## Appendix: Pad pressure that stops short of the dielectric edge

### Model and leading result

A circular copper pad of radius $a$ lies in the bonding plane $z=0$. The SiO$_2$ bond occupies $r>a$. The model rests on these premises:

- The two bonded halves fill $z>0$ and $z<0$. They are isotropic and linearly elastic with the same Young modulus $E$ and Poisson ratio $\nu$, and the pad metal is given the same constants. The plane-strain modulus is $E'=E/(1-\nu^2)$.
- The pad is isolated, and the plane carries no stress before the pad presses.
- The pad acts on each half through a prescribed normal pressure, counted positive in compression.
- $G_c$ is the energy needed to separate unit area of the bond, counted once for the pair of surfaces. Separation is confined to the edge line of the bond.

If the pressure has the uniform value $p$ over the whole disc $r<a$, the bond starts to open at

$$p_0=\sqrt{\frac{\pi E\,G_c}{4(1-\nu^2)\,a}} .$$

The assumption examined here is that the pressure reaches the edge of the bond. It is replaced by a pressure $p$ on $r<b=a-\delta$ and none on the rim $b<r<a$, where the faces are neither bonded nor pressed together. 

### Energy release for any axisymmetric pressure

Let the faces be unbonded out to a radius $c$ and carry a pressure $p(r)$. Mirror symmetry removes the shear traction on $z=0$, so each half is a half-space under normal load. By Boussinesq's solution, a point force $P$ displaces the surface by $P/(\pi E' r)$. Since $\int_0^\infty J_0(kr)\,dr=1/k$, the two-dimensional Fourier transform of this displacement is $2P/(E'k)$. A surface displacement and the pressure $q$ that holds it are therefore related by

$$u(r)=\int_0^\infty B(k)J_0(kr)\,dk,\qquad q(r)=\frac{E'}{2}\int_0^\infty k\,B(k)J_0(kr)\,dk .$$

Set $B(k)=\int_0^c\varphi(t)\sin(kt)\,dt$. The integral $\int_0^\infty \sin(kt)J_0(kr)\,dk$ equals $1/\sqrt{t^2-r^2}$ for $t>r$ and vanishes for $t<r$. Hence

$$u(r)=\int_r^c\frac{\varphi(t)\,dt}{\sqrt{t^2-r^2}}\quad(r<c),\qquad u(r)=0\quad(r>c),$$

and the bonded region stays closed, as required. Next, integrate the pressure over a disc of radius $r<c$. The integral $\int_0^\infty\sin(kt)J_1(kr)\,dk$ equals $t/(r\sqrt{r^2-t^2})$ for $t<r$ and vanishes for $t>r$, so that

$$\int_0^r s\,p(s)\,ds=\frac{E'}{2}\int_0^r\frac{t\,\varphi(t)\,dt}{\sqrt{r^2-t^2}} .$$

This Abel equation is solved by

$$\varphi(t)=\frac{4}{\pi E'}\int_0^t\frac{s\,p(s)\,ds}{\sqrt{t^2-s^2}} .$$

Substitution and exchange of the integrals confirm it, because $\int_s^r t\,dt/\sqrt{(r^2-t^2)(t^2-s^2)}=\pi/2$.

At fixed loads the potential energy is minus half the work of the pressure on the two faces:

$$\Pi=-2\pi\int_0^c p\,u\,r\,dr=-\frac{\pi^2E'}{2}\int_0^c\varphi(t)^2\,dt .$$

The function $\varphi(t)$ does not contain $c$. The energy released per unit of newly opened area is then

$$G=-\frac{1}{2\pi c}\frac{d\Pi}{dc}=\frac{\pi E'}{4c}\,\varphi(c)^2=\frac{4}{\pi E'c}\left[\int_0^c\frac{s\,p(s)\,ds}{\sqrt{c^2-s^2}}\right]^2 .$$

### Where the assumption enters

The assumption enters through the bracket. Its weight $s/\sqrt{c^2-s^2}$ diverges at the edge, so pressure close to the bond counts more than the same pressure further in.

For $c=a$ and uniform pressure up to $a$, the bracket is $pa$. Then $G=4p^2a/(\pi E')$, and $G=G_c$ gives $p_0$. With the unpressed rim, the bracket becomes

$$\int_0^b\frac{s\,p\,ds}{\sqrt{a^2-s^2}}=p\left(a-\sqrt{a^2-b^2}\right).$$

Let $f=1-b^2/a^2$ be the share of the pad area that carries no pressure. At equal $p$ it is also the share of the force that is lost. The opening pressure is

$$p_c=\frac{p_0}{1-\sqrt f},\qquad f=\frac{2\delta}{a}-\frac{\delta^2}{a^2},$$

and for small $\delta/a$

$$\frac{p_c}{p_0}=1+\sqrt{\frac{2\delta}{a}}+\frac{2\delta}{a}+\dots$$

The first correction is $+\sqrt{2\delta/a}$. It grows with the square root of the rim width, whereas the lost force grows linearly. The solution is consistent with an open rim: $\varphi$ is positive for $t>0$, so $u$ is positive for all $r<a$ and the faces do not touch again.

### Size for the test pad

The pad radius is 10 µm. The oxide is represented by a model with assumed values $E=$ 70 GPa, $\nu=$ 0.2 and $G_c=$ 4 J/m². With pressure up to the edge, the model bond opens at $p_0=$ 151 MPa. The rim widths in the table are assumed as well.

| Rim width $\delta$ (nm) | Lost force share $f$ (%) | First correction $\sqrt{2\delta/a}$ (%) | Full increase $p_c/p_0-1$ (%) | Opening pressure $p_c$ (MPa) |
|---:|---:|---:|---:|---:|
| 10 | 0.200 | 4.47 | 4.68 | 158 |
| 50 | 0.998 | 10 | 11.1 | 168 |
| 100 | 1.99 | 14.1 | 16.4 | 176 |

The relative increase depends on $\delta/a$ alone; the assumed $E$, $\nu$ and $G_c$ set the pressures in the last column. For the rim of 100 nm, a force loss of 1.99 % raises the opening pressure by 16.4 %.

The increase in opening pressure far exceeds the lost force share over the plotted range of rim widths, drawn for a fixed pad radius of 10 µm. The increase climbs steeply from zero and then flattens, while the force loss grows almost in a straight line. The first correction follows the full increase from below, and the gap between them widens with $\delta$.

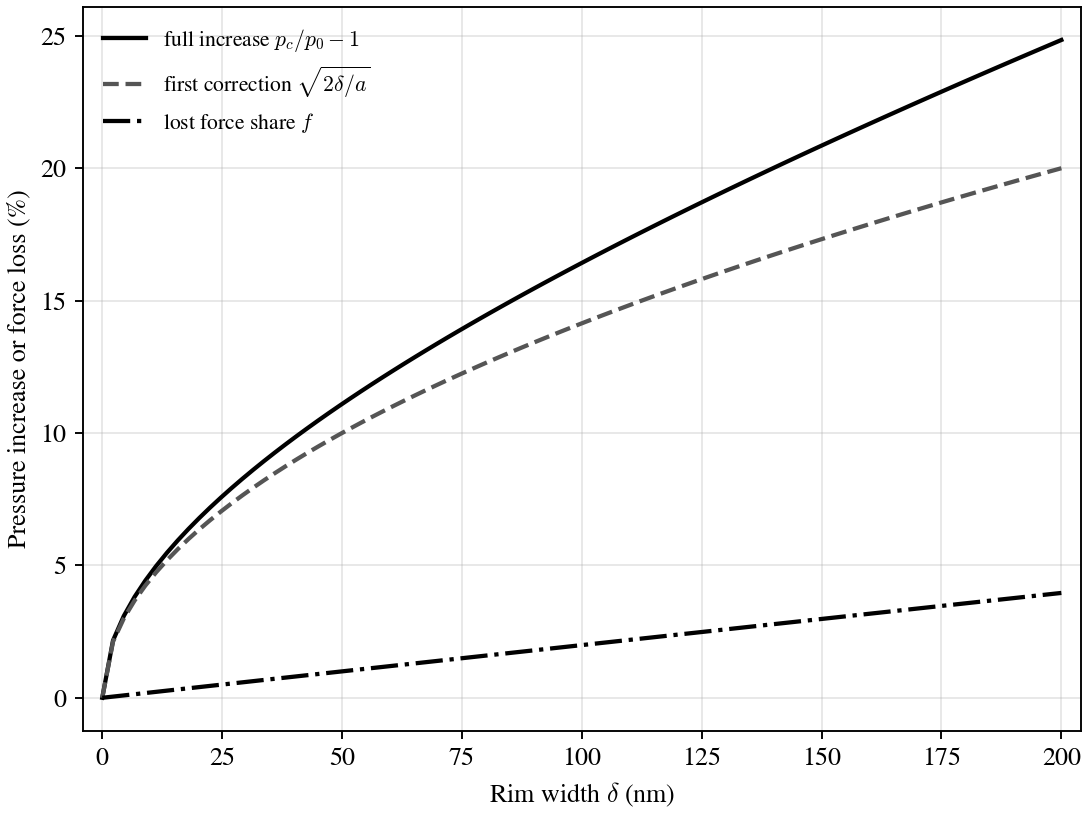

The relation can be inverted to set a tolerance. If $p_c$ may exceed $p_0$ by a fraction $\tau$, then $\sqrt f=\tau/(1+\tau)$ and the widest permitted rim is

$$\delta_\tau=a\left[1-\sqrt{1-\left(\frac{\tau}{1+\tau}\right)^2}\,\right].$$

For $\tau=$ 10 %, this is 41.4 nm on the test pad.

The correction also affects a separation energy deduced from an opening pressure. Inserting $p_c$ into the formula for $p_0$ returns $G_c/(1-\sqrt f)^2$ instead of $G_c$. At a rim width of 100 nm the deduced energy is too large by a factor of 1.36.

### The rim made by the opening itself

A pad that presses up to its edge acquires an unpressed rim as soon as the bond opens, provided the pressure stays on $r<a$. For an opened radius $c>a$, the bracket is $p(c-\sqrt{c^2-a^2})$, and $G=G_c$ requires

$$\frac{p(c)}{p_0}=\sqrt{\frac ca}\left[\frac ca+\sqrt{\frac{c^2}{a^2}-1}\,\right]=1+\sqrt{\frac{2(c-a)}{a}}+\dots$$

The right-hand side increases with $c$. Under prescribed pressure the opening is therefore stable: $p_0$ marks its start, and each further advance needs more pressure. To open a ring 100 nm wide around the test pad, the pressure must rise to 1.16 times $p_0$, or 175 MPa in the model. The leading correction is the same square root in both cases, whether the unpressed rim was present from the start or was created by the opening.